# Where are the reversed dipoles?

Identical dipoles sit on a square lattice of spacing $a = 0.5$ nm, each pointing either up or down along the normal to the sheet. In this electrostatic model, two parallel dipoles a distance $r$ apart repel with energy $W(a/r)^3$, where $W = 0.82$ meV, and two opposite ones attract equally strongly. A uniform field $E$ is imposed along "up". The lines give the energies of three fixed patterns, without thermal disorder. The arrangement behind the yellow line is not drawn, but its energy says a good deal about it.

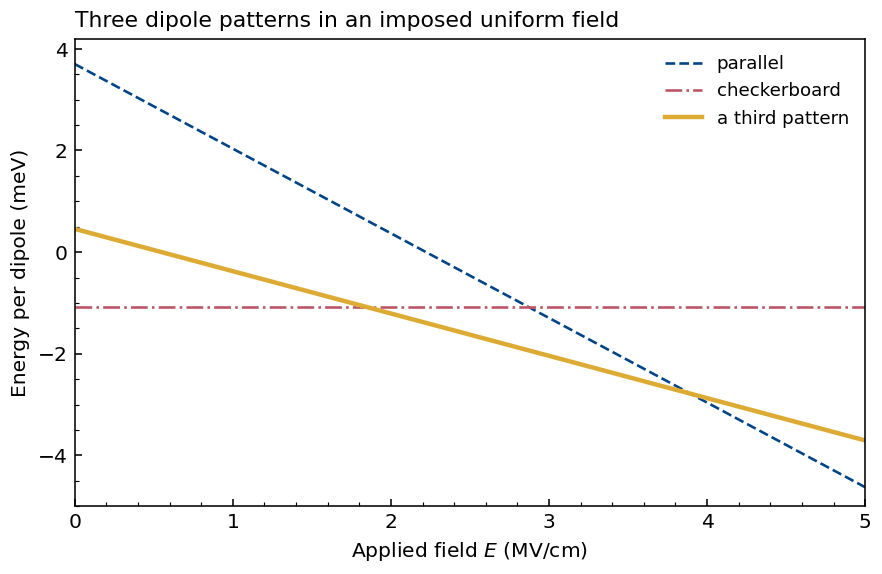

## Exercise

1. What fraction $f$ of the dipoles in the third pattern points against the field?
2. Let $R$ be the mean repulsion that one reversed dipole feels from all the other reversed ones. Estimate the spacing $b$ of a square lattice of parallel dipoles that would give the same $R$.
3. Do the reversed dipoles fill complete lattice rows, or do they keep apart?

## Solution

**1. The slopes count the dipoles.** The field adds $-pEm$ per dipole, where $p$ is the dipole moment and $m = 1-2f$ the mean alignment. The parallel pattern has $m=1$, so the ratio of the yellow slope to the blue one is $m$ itself. Between the left and right edges of the frame, the blue line falls by about 8.3 meV and the yellow line by about 4.2 meV. Hence $m \approx 0.5$ and $f \approx 1/4$.

**2. The zero-field energies measure the distance.** At $E=0$ only the interactions remain. Write each orientation as $s_i = 1-2n_i$, with $n_i = 1$ for a reversed dipole and 0 otherwise. Multiplying out $s_is_j$ and averaging over the sites gives

$$
U_3 = (1-4f)\,U_{\rm par} + 2fR ,
$$

where $U_{\rm par}$ and $U_3$ are the left-hand intercepts of the blue and yellow lines.

At $f = 1/4$ the first term vanishes, leaving $U_3 = R/2$. The intercept of the yellow line is then what the sheet would have per dipole if it consisted of the reversed dipoles alone, all parallel, with the other three quarters removed.

In the full parallel lattice, each dipole feels a total repulsion $2U_{\rm par}$. Stretching that lattice from spacing $a$ to $b$ reduces the repulsion by $(a/b)^3$. Setting the result equal to $R = 2U_3$ gives

$$
b = a\left(\frac{U_{\rm par}}{U_3}\right)^{1/3}.
$$

With intercepts of about 3.7 and 0.45 meV,

$$
b \approx a\,(8.2)^{1/3} \approx 2.0\,a \approx 1.0\ \text{nm}.
$$

The cube root is kind to the reading: moving the yellow intercept by 0.05 meV either way changes $b$ by only about $0.1a$.

**3. Density and energy together reveal the arrangement.** One reversed dipole per four sites occupies an area $4a^2$, so an evenly spaced square lattice of them would have spacing $2a$. That estimate used only the slopes, whereas $b$ came from the interaction energy. Their agreement means that the reversed dipoles are spread out almost as evenly as their number allows.

Complete rows fail this test. In a filled row, every reversed dipole has two reversed neighbours at distance $a$, so $R$ is at least $2W$ and

$$
U_3 = \frac{R}{2} \ge W = 0.82\ \text{meV}.
$$

Find that height on the left axis: the yellow line starts clearly below it. **The reversed dipoles keep apart.**

The energy does not fix every detail of their order. A square grid of spacing $2a$ and a version with alternate rows shifted sideways by $a$ have repulsions that differ by only about 1%, too little to separate by eye on this scale.